Radial temperature lag of an edge-heated wafer in a dense stack

1. The model and the result

A wafer inside a dense stack has a close neighbour on each side. If its faces exchange no net heat, all the heat that it takes up or gives off passes through its rim. The heat that changes the temperature of the centre must then be conducted along the radius, and conduction requires a temperature difference. We find that difference twice: first from a heat balance on a wafer that is already following the ramp, then by solving the start-up problem with a Laplace transform.

The wafer is a solid disc of radius R and uniform thickness h. The distance from its axis is r, the time is t, and T(r,t) is the temperature averaged through the thickness. The thermal conductivity is k. The heat capacity per unit volume, which is density times specific heat, is C. The thermal diffusivity is κ = k/C. The premises are these.

P1. The temperature is symmetric about the axis and smooth at the centre.

P2. The net heat flux through the faces is zero at every radius, and no heat is generated inside the wafer.

P3. Heat flows by Fourier's law, and k and C are constants. The conductivity of a cubic crystal is the same in all directions, so one value of k serves for any wafer orientation.

P4. The rim temperature changes at a constant rate β, counted positive for heating and negative for cooling.

Define the radial difference as rim minus centre, ΔT = T(R,t) − T(0,t). The result to be proved is that, once the start-up transient has decayed,

ΔT = βR²/(4κ).   (1)

On heating the rim is hotter than the centre, and on cooling it is colder. In both cases the centre is behind the rim.

2. First derivation: heat balance on an inner disc

Step 1. Write the balance.

Draw a circle of radius r on the wafer and consider the material inside it. By P2 no net heat crosses its faces, so its heat content changes by conduction through its cylindrical side, whose area is 2πrh. By Fourier's law the inward heat flux across that side is k ∂T/∂r. It is positive when the temperature rises outward.

A thin ring of radius x and width dx inside the circle has the volume 2πxh dx and stores heat at the rate C(∂T/∂t)2πxh dx. The sum over all rings must equal the inflow:

2πrhk ∂T/∂r = 2πhC ∫₀ʳ (∂T/∂t) x dx.

The thickness cancels, because the heat stored and the area available for conduction are both proportional to h. Dividing by 2πhk gives

r ∂T/∂r = (1/κ) ∫₀ʳ (∂T/∂t) x dx.   (2)

Step 2. Impose a steady ramp.

Call the ramp steady when the radial profile keeps its shape and moves up or down as a whole. Every point then changes temperature at the same rate, and by P4 that rate is β. The integral in (2) becomes βr²/2, so

∂T/∂r = βr/(2κ).   (3)

The gradient grows in proportion to r because the heat demand inside the circle grows as r², while the area that supplies it grows as r.

Step 3. Integrate from the centre outward.

Integration of (3) gives

T(r,t) − T(0,t) = βr²/(4κ).   (4)

The profile is a parabola, and putting r = R gives (1). The factor 4 is the product of two factors 2. One comes from the ratio of the area of a circle to its circumference, r/2, and the other from integrating a gradient that is linear in r.

Equation (1) can be written ΔT = βτ₀, with the delay time

τ₀ = R²/(4κ).   (5)

The centre therefore passes through each temperature a time τ₀ after the rim, whatever the ramp rate. Equation (3) also gives the heat flux into the rim,

k ∂T/∂r = CβR/2 at r = R.   (6)

Multiplied by the rim area 2πRh, this is πR²hCβ, the heat capacity of the whole wafer times the ramp rate.

Step 4. Show that the steady ramp is approached.

So far we have found the steady profile, but have not shown that a wafer with some other initial profile settles to it. Differentiating (2) with respect to r gives the local form of the balance,

∂T/∂t = (κ/r) ∂/∂r (r ∂T/∂r).   (7)

Let Tₛ(r,t) = T(R,t) − β(R² − r²)/(4κ) be the steady-ramp solution with the same rim temperature as the actual wafer, and let w = T − Tₛ be the departure from it. Since (7) is linear, w obeys (7) too, and w = 0 at the rim. Measure the size of the departure and of its gradient by

N = ∫₀ᴿ w² r dr,   G = ∫₀ᴿ (∂w/∂r)² r dr.

Differentiate N with respect to time, insert (7) and integrate by parts. The boundary term contains the product rw, which vanishes at both ends, so

dN/dt = −2κG.

To close the argument we need a relation between G and N. Because w vanishes at the rim, w(r) = −∫ᵣᴿ (∂w/∂x) dx. Write the integrand as the product of 1/√x and √x ∂w/∂x. The Cauchy–Schwarz inequality then gives

w(r)² ≤ (∫ᵣᴿ dx/x) (∫ᵣᴿ (∂w/∂x)² x dx) ≤ G ln(R/r).

Multiply by r and integrate over the radius, using

∫₀ᴿ r ln(R/r) dr = R²/4.   (8)

The outcome is N ≤ GR²/4. Hence dN/dt ≤ −8κN/R² = −2N/τ₀, and

√N(t) ≤ √N(0) exp(−t/τ₀).   (9)

The root-mean-square departure from the parabola thus decays at least as fast as exp(−t/τ₀), from any smooth initial profile. The same time τ₀ sets the delay of the centre and bounds the time constant of settling.

3. Second derivation: Laplace transform of the start-up problem

This route makes no assumption about the shape of the profile. It starts from a wafer at uniform temperature, switches on the ramp, and finds the temperature at all later times.

Step 1. State the initial-value problem.

With z the coordinate across the thickness, the heat equation for the local temperature contains the radial conduction term and the term k ∂²T/∂z². Averaged through the thickness, the latter becomes the net heat flux into the two faces divided by h, which is zero by P2. Let the wafer be at the uniform temperature Tᵢ at t = 0, and write u = T − Tᵢ. Then

∂u/∂t = κ (∂²u/∂r² + (1/r) ∂u/∂r),

with u(r,0) = 0, u(R,t) = βt for t > 0, and u finite at r = 0.

Step 2. Transform and solve.

Define U(r,s) as the integral of u(r,t) exp(−st) over t from 0 to ∞. Since u starts from zero, the time derivative transforms into sU, and the rim condition βt transforms into β/s². With q = √(s/κ) the problem becomes an ordinary differential equation,

d²U/dr² + (1/r) dU/dr − q²U = 0.

This is the modified Bessel equation of order zero. Its solutions are I₀(qr) and K₀(qr), and K₀ is excluded because it diverges at the centre. Matching the rim value gives

U(r,s) = (β/s²) I₀(qr)/I₀(qR).   (10)

The ratio of Bessel functions is the transfer function from the rim to the radius r. The power series

I₀(y) = 1 + y²/4 + y⁴/64 + …

contains even powers alone, so U is a single-valued function of s, with no branch cut.

Step 3. Locate the poles.

The ramp supplies a double pole at s = 0. The other poles are the zeros of the denominator. Since I₀(iy) = J₀(y), where J₀ is the ordinary Bessel function, they lie at qR = ±ijₙ, with jₙ the nth positive zero of J₀. These are simple poles on the negative real axis,

sₙ = −κjₙ²/R²,   n = 1, 2, 3, …

The first three zeros are j₁ = 2.405, j₂ = 5.520 and j₃ = 8.654.

The inversion integral runs along a vertical line to the right of all the poles. Close it on the left with arcs |q|R = (m + 1/4)π, where m is a large integer, so that the arcs pass between the poles. On them the large-argument form of the Bessel functions bounds the transfer function by a constant times |s|^(1/4), so U falls at least as fast as |s|^(−7/4). The length of an arc grows as |s|, and exp(st) is bounded on it for t ≥ 0. The contribution of the arcs therefore tends to zero, and by the residue theorem u is the sum of the residues of U exp(st).

Step 4. Evaluate the double pole.

Expand the transfer function to first order in s, using q² = s/κ:

I₀(qr)/I₀(qR) = 1 − s(R² − r²)/(4κ) + terms of order s².

Multiply by exp(st) = 1 + st + … and by β/s². The residue is the coefficient of 1/s, namely

βt − β(R² − r²)/(4κ).   (11)

The parabola has appeared here as the first-order term in the series of I₀.

Step 5. Evaluate the simple poles.

The derivative of I₀(qR) with respect to s is R I₁(qR)/(2κq). At q = ijₙ/R, where I₁(ijₙ) = iJ₁(jₙ), it equals R²J₁(jₙ)/(2κjₙ). The numerator I₀(qr) becomes J₀(jₙr/R), and β/s² becomes βR⁴/(κ²jₙ⁴). The residue at sₙ is therefore

(2βR²/κ) J₀(jₙr/R) exp(−t/τₙ) / [jₙ³J₁(jₙ)],

where τₙ = R²/(κjₙ²) for n ≥ 1.

Step 6. Add the residues.

With the abbreviation aₙ = 8/[jₙ³J₁(jₙ)], the full solution is

u(r,t) = βt − β(R² − r²)/(4κ) + [βR²/(4κ)] Σₙ aₙ J₀(jₙr/R) exp(−t/τₙ).   (12)

At the rim every J₀(jₙ) is zero and u = βt, as required. At the centre J₀(0) = 1. Subtracting the centre value from the rim value gives

ΔT(t) = [βR²/(4κ)] [1 − Σₙ aₙ exp(−t/τₙ)].   (13)

The first coefficients are a₁ = 1.108, a₂ = −0.140 and a₃ = 0.0455. The uniform initial temperature requires all the aₙ to add up to 1, and the first six give 0.997. Their magnitudes fall as jₙ^(−5/2), so the series converges absolutely, and the sum in (13) is bounded by a constant times exp(−t/τ₁). It vanishes at long times and leaves ΔT = βR²/(4κ), which is (1).

The radial profile bends first near the rim, while the middle of the wafer is still almost flat, and then grows towards the parabola (4). The figure shows T(r,t) − T(0,t) from (12) at four times after the start of the ramp, in units of βτ₀, so that the curves hold for any radius, diffusivity and ramp rate. Each curve ends at the rim on the fraction of the steady difference (1) reached so far, which is 74% at t = τ₀ and 94% at t = 2τ₀.

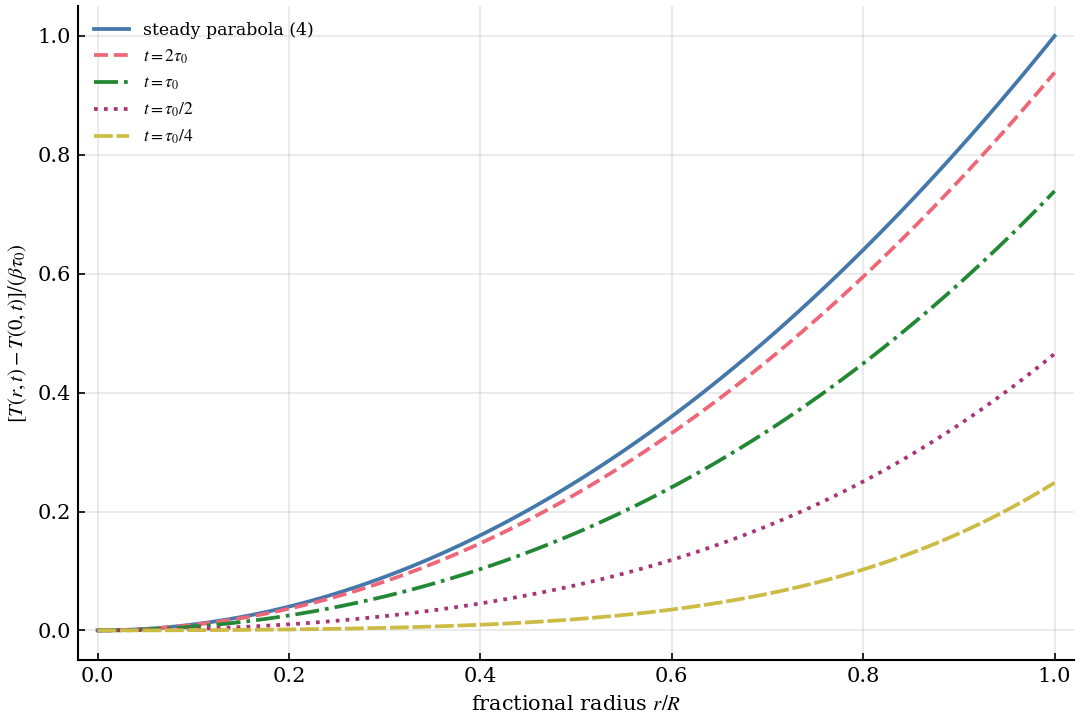

The slowest time constant is τ₁ = 4τ₀/j₁² = 0.692 τ₀. It is shorter than τ₀, in agreement with the bound (9) from the first route. Keeping the slowest term of (13), the difference comes within a small fraction ε of its final value after the settling time

t* = τ₁ ln(a₁/ε).   (14)

For ε = 1% this is 3.26 τ₀. Solving (13) with six terms gives the same value to the figures shown.

4. Germanium wafers cooled in a stack

Take wafers of diameter 100 mm, cooled at 3 K/min near 600 °C. Then R = 50 mm and β = −0.050 K/s. We assume a heat capacity C = 1.8 J/(cm³ K) and a thickness h = 0.5 mm.

For the conductivity we use two models. Model A takes the compiled value for germanium, k = 58 W/(m K) (Ioffe Institute). No temperature is stated for that value, so its use at 600 °C is an assumption. Model B takes an assumed lower value, k = 20 W/(m K), to show how the results depend on k. All the results below belong to these models.

Quantity | Model A | Model B
Diffusivity κ, mm²/s | 32.2 | 11.1
Delay time τ₀, s | 19.4 | 56.2
Rim minus centre ΔT, K | −0.970 | −2.81
Slowest time constant τ₁, s | 13.4 | 38.9
Settling time t*, s | 63.2 | 183
Fall of rim temperature during t*, K | 3.16 | 9.16

The negative sign of ΔT says that the rim is colder than the centre. Its magnitude is inversely proportional to k. The heat flow does not depend on k: by (6) the outward flux at the rim is 2250 W/m² in both models, and each wafer gives off 0.353 W.

The stress that goes with the lag

To connect ΔT with slip, treat the wafer as a thin, flat, linearly elastic disc in plane stress, free of external loads and isotropic in its plane. Let E be its Young's modulus and α its linear expansion coefficient, both constant. Let σᵣ and σₜ be the radial and tangential stresses, with tension positive. Equilibrium requires d(rσᵣ)/dr = σₜ, and compatibility of the strains requires σᵣ + σₜ + αET to have zero Laplacian in the plane. For the profile (4), the solution that is finite at the centre and has σᵣ = 0 at the rim is

σᵣ = (αEΔT/4)(1 − r²/R²),   σₜ = (αEΔT/4)(1 − 3r²/R²).   (15)

At the rim σₜ = −αEΔT/2, which is a tension during cooling.

A (111) wafer of a cubic crystal is elastically isotropic in its plane, with

1/E = C₁₁/[2(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] + 1/(4C₄₄).

The compiled stiffnesses of germanium are C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa (Råsander 2015, temperature not stated), which give E = 138 GPa. The compiled expansion coefficient is α = 5.7 ppm/K (Kaye and Laby, room temperature). Assuming that these values hold at the process temperature, the rim tension is 0.380 MPa in model A and 1.10 MPa in model B.

The ramp rate for a fixed temperature difference

At a given fractional radius r/R, the stresses (15) depend on ΔT and not on the size of the wafer. The resolved shear stress on any slip system is a linear combination of them. A limit on that shear stress is therefore a limit on |ΔT| that is the same for all diameters. Call it ΔTₘₐₓ. By (1), the permitted steady ramp rate is

|β|ₘₐₓ = 4κΔTₘₐₓ/R².   (16)

It scales as R⁻², so doubling the diameter divides it by four. For an assumed limit ΔTₘₐₓ = 2 K the rates in K/min are as follows.

Diameter, mm | Model A | Model B
100 | 6.19 | 2.13
150 | 2.75 | 0.948
200 | 1.55 | 0.533

Cooling the 100 mm wafer at 3 K/min meets this limit in model A and exceeds it in model B.

5. What each route assumes

Premises common to both

Both routes use the axial symmetry P1, the condition P2 on the faces, and the constant properties P3. Neither needs the wafer to be thin for the thermal problem, because T is the average through the thickness and the averaging involves no approximation when k and C are constant. The two routes share their physical premises, so their agreement checks the mathematics and does not test those premises.

The dense stack enters through P2. Identical profiles on neighbouring wafers remove the temperature difference between points directly opposite each other. P2 assumes in addition that the gaps carry no heat from one radius to another, or between a face and the furnace, by radiation or through the gas.

The weight of this premise follows from the balance of the first route. Let f(r) be a net heat flux into the wafer through its two faces together. It supplies part of the stored heat, so ∂T/∂t in (2) is replaced by ∂T/∂t − f/(Ch). Divide (2) by r, integrate from the centre to the rim, and exchange the order of the two integrations. This gives

ΔT = (1/κ) ∫₀ᴿ [∂T/∂t − f/(Ch)] r ln(R/r) dr.   (17)

The weight r ln(R/r) is nowhere negative, and its integral is R²/4 by (8). In a steady ramp, a face flux of magnitude at most fₘₐₓ therefore changes ΔT by at most the fraction fₘₐₓ/(C|β|h) of the value (1). A uniform flux f = Cβh supplies all the stored heat through the faces and makes ΔT zero.

In the example, C|β|h = 45 W/m². By the Stefan–Boltzmann law, two close black faces at absolute temperature T that differ by a small amount δT exchange the flux 4σT³δT, where σ is the Stefan–Boltzmann constant. At 600 °C this equals C|β|h for δT = 0.30 K. For black faces, P2 thus requires that a neighbour's temperature offset, unless it is balanced on the other face, be small compared with that value.

What the heat balance assumes

Steps 1 to 3 of the first route assume that all points change temperature at the same rate. They need no initial condition and no law for the heat transfer between furnace and rim. They hold for any means of heating or cooling the rim that produces a steady ramp.

Equation (17) shows what remains if the rates are unequal. With f = 0, it says that at any instant ΔT is τ₀ times a weighted mean of the local rates ∂T/∂t. If all the local rates lie between β₁ and β₂, then ΔT lies between β₁τ₀ and β₂τ₀. Equation (1) is the case in which the two bounds coincide.

Step 4 assumes more: the linearity of (7), and a rim temperature prescribed by P4. In return it proves that the steady ramp is approached from any smooth initial profile. It gives a bound on the mean-square departure, and does not give the time course of the centre temperature.

What the Laplace transform assumes

The second route needs a linear equation with coefficients that are constant in time over the whole interval since the start of the ramp. It also needs an initial state, here a uniform temperature, and the boundary condition at all later times. It assumes nothing about the shape of the profile or the equality of the local rates. Both come out of the double pole, and the other poles give the transient.

The time constants τₙ belong to the premise that the rim temperature itself follows the ramp. Suppose instead that the furnace temperature Tₑ = Tᵢ + βt is prescribed, and that the flux into the rim is H[Tₑ − T(R,t)], with a constant heat transfer coefficient H. The transformed rim condition is k dU/dr = H(β/s² − U), and (10) becomes

U(r,s) = (β/s²) I₀(qr) / [I₀(qR) + (kq/H) I₁(qR)].   (18)

Since I₁(y) = y/2 + …, the denominator is 1 + sR²/(4κ) + sCR/(2H) to first order in s. The residue at the double pole is now

βt − β(R² − r²)/(4κ) − βCR/(2H).   (19)

The new term does not depend on r. It puts the whole wafer further behind the furnace and leaves the rim-to-centre difference (1) unchanged. It is also the rim flux (6) divided by H, as the first route requires.

The other poles move to s = −κλ²/R², where λ runs over the positive roots of

λJ₁(λ) = (HR/k) J₀(λ).   (20)

The ratio λJ₁(λ)/J₀(λ) rises from zero to infinity as λ goes from 0 to j₁. The first root λ₁ is therefore smaller than j₁, and the slowest time constant R²/(κλ₁²) is longer than τ₁.

For model A with an assumed H = 100 W/(m² K), the group HR/k is 0.0862 and λ₁ = 0.411. In the steady cooling ramp the rim is 22.5 K warmer than the furnace, while it is still 0.970 K colder than the centre. The slowest time constant is 460 s, against 13.4 s for a prescribed rim temperature, and the furnace cools by 23.0 K during one such time constant. When the furnace temperature is the controlled quantity, (1) and (16) apply after the ramp has run for several of these longer time constants, with k, C and H constant over the temperature interval covered.